**Which assumption: no phonon damping**

I take a nonmagnetic, isotropic polar crystal with one infrared-active phonon, frequency-independent $\varepsilon_\infty$ and $\omega_L>\omega_T>0$. Transverse fields vary as $e^{i(kz-\omega t)}$ with real $k>0$. Define $q=ck/\sqrt{\varepsilon_\infty}$, a frequency.

**Where it enters**

A friction rate $\gamma\ge 0$ in the lattice equation of motion gives

$$\varepsilon(\omega)=\varepsilon_\infty\,\frac{\omega_L^2-\omega^2-i\gamma\omega}{\omega_T^2-\omega^2-i\gamma\omega}.$$

Inserting this into $c^2k^2=\omega^2\varepsilon(\omega)$ and clearing the denominator, I get

$$\omega^4-(\omega_L^2+q^2)\,\omega^2+\omega_T^2q^2+i\gamma\omega(\omega^2-q^2)=0.$$

Setting $\gamma=0$ removes the odd powers of $\omega$. What remains is a quadratic in $\omega^2$:

$$2\omega_\pm^2=\omega_L^2+q^2\pm\Delta,\qquad \Delta=\sqrt{(\omega_L^2+q^2)^2-4\omega_T^2q^2}.$$

The lower branch starts with slope $c/\sqrt{\varepsilon(0)}$, where $\varepsilon(0)=\varepsilon_\infty\omega_L^2/\omega_T^2$, and tends to $\omega_T$. The upper starts at $\omega_L$ and tends to slope $c/\sqrt{\varepsilon_\infty}$.

**First correction**

I keep $k$ real and write $\omega=\omega_\pm+\delta\omega_\pm$. To first order in $\gamma$,

$$2\omega_\pm(2\omega_\pm^2-\omega_L^2-q^2)\,\delta\omega_\pm+i\gamma\omega_\pm(\omega_\pm^2-q^2)=0.$$

Since $2\omega_\pm^2-\omega_L^2-q^2=\pm\Delta$,

$$\boxed{\delta\omega_\pm=-\frac{i\gamma}{2}P_\pm,\qquad P_\pm=\frac{\omega_\pm^2-q^2}{\pm\Delta}}$$

The correction is imaginary, so the real dispersion curves do not move at order $\gamma$; the modes acquire a decay rate instead.

Two checks on the weights:

- Subtracting the branches gives $\omega_+^2-\omega_-^2=\Delta$, hence $P_++P_-=1$.
- At $\omega=q$ the undamped polynomial equals $-q^2(\omega_L^2-\omega_T^2)<0$, so $\omega_-<q<\omega_+$ and both weights are positive.

Therefore $|\delta\omega_\pm|<\gamma/2$ for $\gamma>0$. As $k\to0$, $P_+\to1$; as $k\to\infty$, $P_-\to1$. Damping passes from the upper branch to the lower. At $q=\omega_L$ the formula gives $P_+=P_-=1/2$.

**Size in ZnSe**

Compiled values, as wavenumbers $\omega/2\pi c$: $\omega_T$ is 213 cm⁻¹ and $\omega_L$ is 252 cm⁻¹ (Talwar 2016); $\varepsilon_\infty$ is 5.9 (Rakita 2019). I assume a friction rate $\gamma/2\pi c$ of 3 cm⁻¹, so the decay rates below belong to this model. All frequencies and rates in the table are divided by $2\pi c$ and given in cm⁻¹; $k$ is in rad/cm.

| $q/\omega_L$ | $k$ | $\omega_-$ | $\omega_+$ | $\lvert\delta\omega_-\rvert$ | $\lvert\delta\omega_+\rvert$ |
|---|---|---|---|---|---|
| 1/2 | 1920 | 102 | 263 | 0.139 | 1.36 |
| 1 | 3850 | 172 | 312 | 0.750 | 0.750 |
| 2 | 7690 | 204 | 525 | 1.36 | 0.139 |

At $q=\omega_L$ the correction is 0.44 % of the lower frequency and 0.24 % of the upper. The squared field amplitude then falls as $e^{-\gamma t/2}$ on both branches, with a decay time $2/\gamma$ of 3.54 ps.

The plot below shows the first-order decay rates of both branches in ZnSe against $q/\omega_L$, with $\gamma/2\pi c$ held at 3 cm⁻¹. As $q$ grows, the rate of the upper branch falls and that of the lower branch rises; they cross at $q=\omega_L$, and neither exceeds $\gamma/2$.

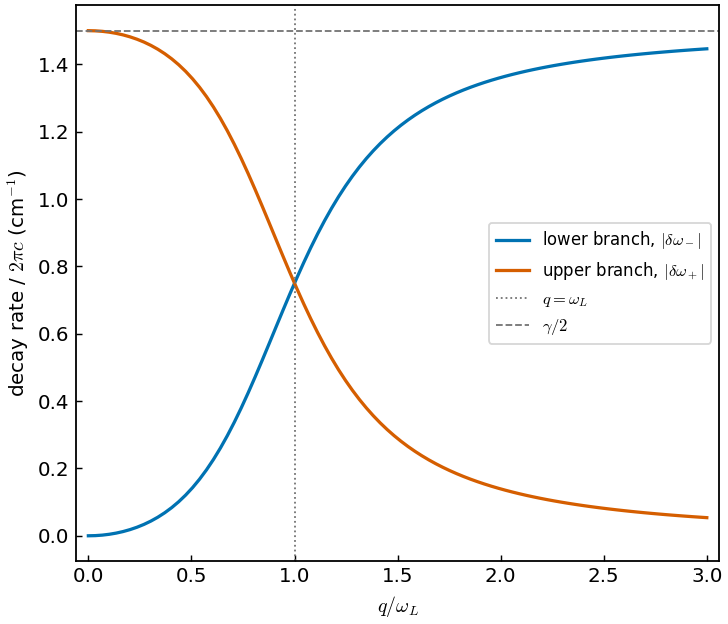

